\section*{Logarithmic recovery from a trap band: dropping the constant density}

\subsection*{Model and conventions}

A sheet of electron traps lies next to the two-dimensional electron gas of a model GaN transistor. The trap depth $E$ is the barrier to emission, counted positive downwards from the conduction-band edge. The traps form a band $E_1<E<E_2$ with $D(E)$ traps per unit area and unit energy. The elementary charge is $q$ and Boltzmann's constant is $k$.

Premises kept throughout:
\begin{itemize}
\item Every trap is full at $t=0$, when the stress ends.
\item Traps empty independently and do not recapture electrons.
\item The emission time is $\tau(E)=\tau_0e^{E/kT}$, with the same $\tau_0$ for all traps. The temperature $T$, the prefactor $\tau_0$ and the depths do not change in time.
\end{itemize}
The assumption under examination is that $D(E)$ is constant across the band.

A trap is still full at time $t$ with probability $e^{-t/\tau(E)}$. The magnitude of the charge recovered per unit area is therefore
\begin{equation}
Q(t)=q\int_{E_1}^{E_2}D(E)\left[1-e^{-t/\tau(E)}\right]dE .
\label{eq:Q}
\end{equation}
Define the slope per decade as $S=dQ/d\log_{10}t$. If each emitted electron adds one electron to the channel and the mobility $\mu$ is constant, the sheet conductance rises by $\mu Q$. Relative corrections to $S$ then carry over unchanged to the slope of the conductance.

\subsection*{Where the assumption enters}

Define the emission front $E_*$ by $\tau(E_*)=t$, and measure depth from it in units of $kT$:
\begin{equation}
E_*(t)=kT\ln\frac{t}{\tau_0},\qquad x=\frac{E-E_*}{kT},\qquad \frac{t}{\tau(E)}=e^{-x}.
\label{eq:front}
\end{equation}
The front moves deeper by $kT\ln10$ per decade. Differentiate \eqref{eq:Q} under the integral:
\begin{equation}
S=qkT\ln10\int_{x_1}^{x_2}D(E_*+kTx)\,w(x)\,dx,\qquad w(x)=e^{-x}\exp\left(-e^{-x}\right),
\label{eq:S}
\end{equation}
where $x_1$ and $x_2$ correspond to the band edges. The slope thus samples the density through a weight of fixed shape that travels with the front.

The assumption enters at this step: a constant $D$ leaves the integral. Since $w$ is the derivative of $\exp(-e^{-x})$,
\begin{equation}
S=qDkT\ln10\left[e^{-t/\tau_2}-e^{-t/\tau_1}\right],
\label{eq:flat}
\end{equation}
with $\tau_1=\tau(E_1)$ and $\tau_2=\tau(E_2)$. With the front inside the band, in the sense $\tau_1\ll t\ll\tau_2$, the bracket tends to one and
\begin{equation}
S=qDkT\ln10 .
\label{eq:log}
\end{equation}
Once the edges have dropped out of \eqref{eq:S}, both $t$ and $\tau_0$ enter through the argument $E_*$ of $D$. A constant density therefore removes two dependences at once: that on time and that on the prefactor.

\subsection*{First correction}

Let $D(E)$ be smooth and vary on a scale much larger than $kT$. Keep the front inside the band and extend the limits in \eqref{eq:S} to $\pm\infty$; the error of this extension is bounded below for the model band.

The moments of $w$ follow from the substitution $u=e^{-x}$:
\begin{equation}
\int_{-\infty}^{\infty}e^{-sx}w(x)\,dx=\int_0^\infty u^{s}e^{-u}\,du=\Gamma(1+s),\qquad s>-1 .
\label{eq:gen}
\end{equation}
At $s=0$ this shows that $w$ has unit area. Differentiating once and twice at $s=0$ gives
\begin{equation}
\langle x\rangle=-\Gamma'(1)=\gamma,\qquad \langle x^2\rangle=\Gamma''(1)=\gamma^2+\frac{\pi^2}{6},
\label{eq:mom}
\end{equation}
where $\gamma=0.577$ is Euler's constant. The weight is centred $\gamma kT$ deeper than the front, and its variance in $x$ is $\pi^2/6$.

Choose a reference time $t_r$ and put
\[
E_r=E_*(t_r),\qquad D_r=D(E_r),\qquad L=\ln\frac{t}{t_r},\qquad S_0=qD_rkT\ln10 .
\]
Here $S_0$ is the prediction of \eqref{eq:log} with the density taken at the reference front. Describe the gradient and the curvature of the density by
\begin{equation}
a=-kT\,\frac{D'(E_r)}{D_r},\qquad b=(kT)^2\,\frac{D''(E_r)}{D_r},
\label{eq:ab}
\end{equation}
so that $a>0$ when the density falls with depth. Because $E-E_r=kT(x+L)$, Taylor expansion gives
\[
\frac{D(E)}{D_r}=1-a(x+L)+\frac b2(x+L)^2+\dots
\]
Average term by term with \eqref{eq:mom}:
\begin{equation}
\frac{S}{S_0}=1-a(L+\gamma)+\frac b2\left[(L+\gamma)^2+\frac{\pi^2}{6}\right]+\dots
\label{eq:series}
\end{equation}
The term in $a$ is the first correction. Stopping there requires $|a|(|L|+1)\ll1$ and that the term in $b$ and its successors be small on the same scale. At a maximum of the density $a$ vanishes, and the correction starts with $b$.

The first correction has two parts.
\begin{itemize}
\item The offset $-a\gamma$ comes from the displaced centre of the weight. Since $L+\gamma=\ln(e^\gamma t/t_r)$, it amounts to rescaling time by $e^\gamma=1.78$.
\item The drift $-aL$ comes from the motion of the front through a changing density. It changes $S/S_0$ by $-a\ln10$ per decade.
\end{itemize}
Integrating $dQ/dL=S/\ln10$ to first order adds a squared logarithm to the recovery law:
\begin{equation}
Q(t)-Q(t_r)=qD_rkT\left[L-a\left(\gamma L+\frac{L^2}{2}\right)\right].
\label{eq:Qfirst}
\end{equation}
The charge recovered between $t_r$ and $10\,t_r$ is then
\begin{equation}
\Delta Q=S_0\left[1-a\left(\gamma+\tfrac12\ln10\right)\right].
\label{eq:decade}
\end{equation}

Independence of the prefactor is lost at the same order. Equation \eqref{eq:Q} contains $t$ and $\tau_0$ in the ratio $t/\tau_0$. At fixed $D(E)$ and $T$, therefore,
\begin{equation}
\frac{\partial\ln S}{\partial\ln\tau_0}=-\frac{\partial\ln S}{\partial\ln t}\simeq a .
\label{eq:pref}
\end{equation}
A longer $\tau_0$ leaves the front shallower, where for $a>0$ there are more traps.

\subsection*{A band that can be summed}

Take $D(E)=D_r\exp[-(E-E_r)/E_0]$ with $E_0>kT$. Then $a=kT/E_0$ and $b=a^2$. With $u=e^{-x}$ and $u_i=t/\tau_i$, equation \eqref{eq:S} becomes
\begin{equation}
\frac{S}{S_0}=e^{-aL}\int_{u_2}^{u_1}u^ae^{-u}\,du\;\longrightarrow\;\Gamma(1+a)\left(\frac{t}{t_r}\right)^{-a}
\label{eq:power}
\end{equation}
as $u_2\to0$ and $u_1\to\infty$. The slope is a power of time, and its expansion in $a$ reproduces \eqref{eq:series}. Integration over the decade after $t_r$ gives
\begin{equation}
\Delta Q=S_0\,\Gamma(1+a)\,\frac{1-10^{-a}}{a\ln10}.
\label{eq:decadefull}
\end{equation}

Extending the limits adds two tails to the integral. Use $e^{-u}\le1$ for $u<u_2$, and $u^a\le u$ for $u>u_1\ge1$. The tails then make up a fraction $\epsilon$ of the extended integral, with
\begin{equation}
\epsilon\le\frac{1}{\Gamma(1+a)}\left[\frac{u_2^{1+a}}{1+a}+(1+u_1)e^{-u_1}\right].
\label{eq:edge}
\end{equation}
The first term grows with time and the second falls. Evaluating them at the late and early ends of a time window, respectively, bounds $\epsilon$ throughout that window.

\subsection*{Size at 150 K}

Set $T=150$~K and $t_r=1$~s, and follow the recovery for three decades on either side of $t_r$. The assumed parameters of the model are $\tau_0=1$~ps, $E_1=0.2$~eV, $E_2=0.6$~eV, $E_0=0.25$~eV and $D_r=5 \times 10^{12}$~cm$^{-2}$\,eV$^{-1}$. The results below belong to this model band.

Here $kT=12.9$~meV. The front passes $E_r=0.357$~eV at $t_r$ and advances by $29.8$~meV per decade. The constant-density law gives $S_0/q=1.49 \times 10^{11}$~cm$^{-2}$ per decade, and the expansion parameter is $a=0.0517$.

The edge times are $\tau_1=5.2 \times 10^{-6}$~s and $\tau_2=1.4 \times 10^{8}$~s. Over the window the bound \eqref{eq:edge} evaluates to $3.7 \times 10^{-6}$, less than a thousandth of the offset $a\gamma$. The departures from $S/S_0=1$ in the table are thus due to the varying density.

\begin{center}
\begin{tabular}{rcccc}
\hline
 & & \multicolumn{3}{c}{$S/S_0$}\\
$\log_{10}(t/t_r)$ & $E_*$ (eV) & first order & second order & power law \eqref{eq:power}\\
\hline
$-3$ & 0.268 & 1.327 & 1.383 & 1.390\\
$-1$ & 0.327 & 1.089 & 1.095 & 1.096\\
$0$ & 0.357 & 0.970 & 0.973 & 0.973\\
$1$ & 0.387 & 0.851 & 0.864 & 0.864\\
$3$ & 0.446 & 0.613 & 0.690 & 0.681\\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item At $t_r$ the first correction lowers the slope by 3.0\% of $S_0$. The second-order term restores 0.26\%.
\item The drift removes a further 11.9\% of $S_0$ per decade. Three decades after $t_r$ the first-order slope lies below the power law by $0.068\,S_0$, against a second-order term of $0.077\,S_0$.
\item The charge recovered in the decade after $t_r$ is $0.911\,S_0$ from \eqref{eq:decade} and $0.917\,S_0$ from \eqref{eq:decadefull}.
\item A tenfold longer $\tau_0$, with $D(E)$ unchanged, multiplies the slope at $t_r$ by $10^a=1.126$. For a constant density the factor is one.
\end{itemize}

Finally, require $S$ to stay within a fraction $\delta$ of $S_0$. Solving the power law \eqref{eq:power} for $S/S_0=1\pm\delta$ gives an interval of
\begin{equation}
N_\delta=\frac{E_0}{kT}\,\log_{10}\frac{1+\delta}{1-\delta}
\label{eq:window}
\end{equation}
decades, provided the front stays inside the band over that interval. Cooling lengthens the interval as $1/T$, while at fixed $D_r$ it reduces $S_0$ in proportion to $T$. At 150~K the model band follows the constant-density slope to within 10\% for 1.7 decades.

How far does each approximation hold as the front crosses the whole band? The figure shows $S/S_0$ against time at $T=150$~K and $a=0.0517$, comparing the full integral in \eqref{eq:power} with its power-law limit, the first-order slope and the result \eqref{eq:flat} for a constant density $D_r$ between the same edges. The constant density gives a plateau that the full slope crosses near $t_r=1$~s and the first order follows the drift for a few decades around $t_r$, whereas the power law holds until the band edges cut off the slope near $\tau_1$ and $\tau_2$.

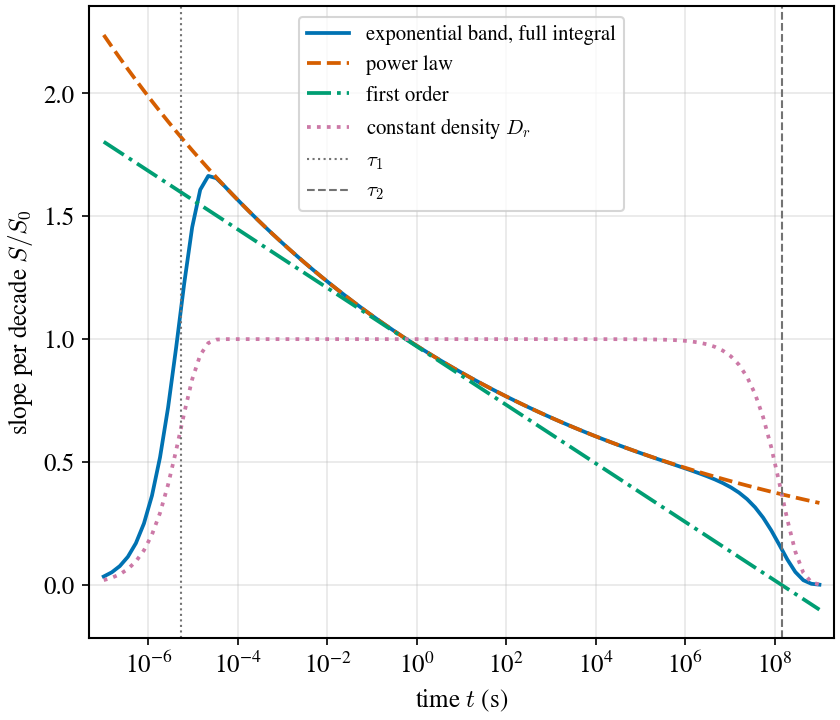

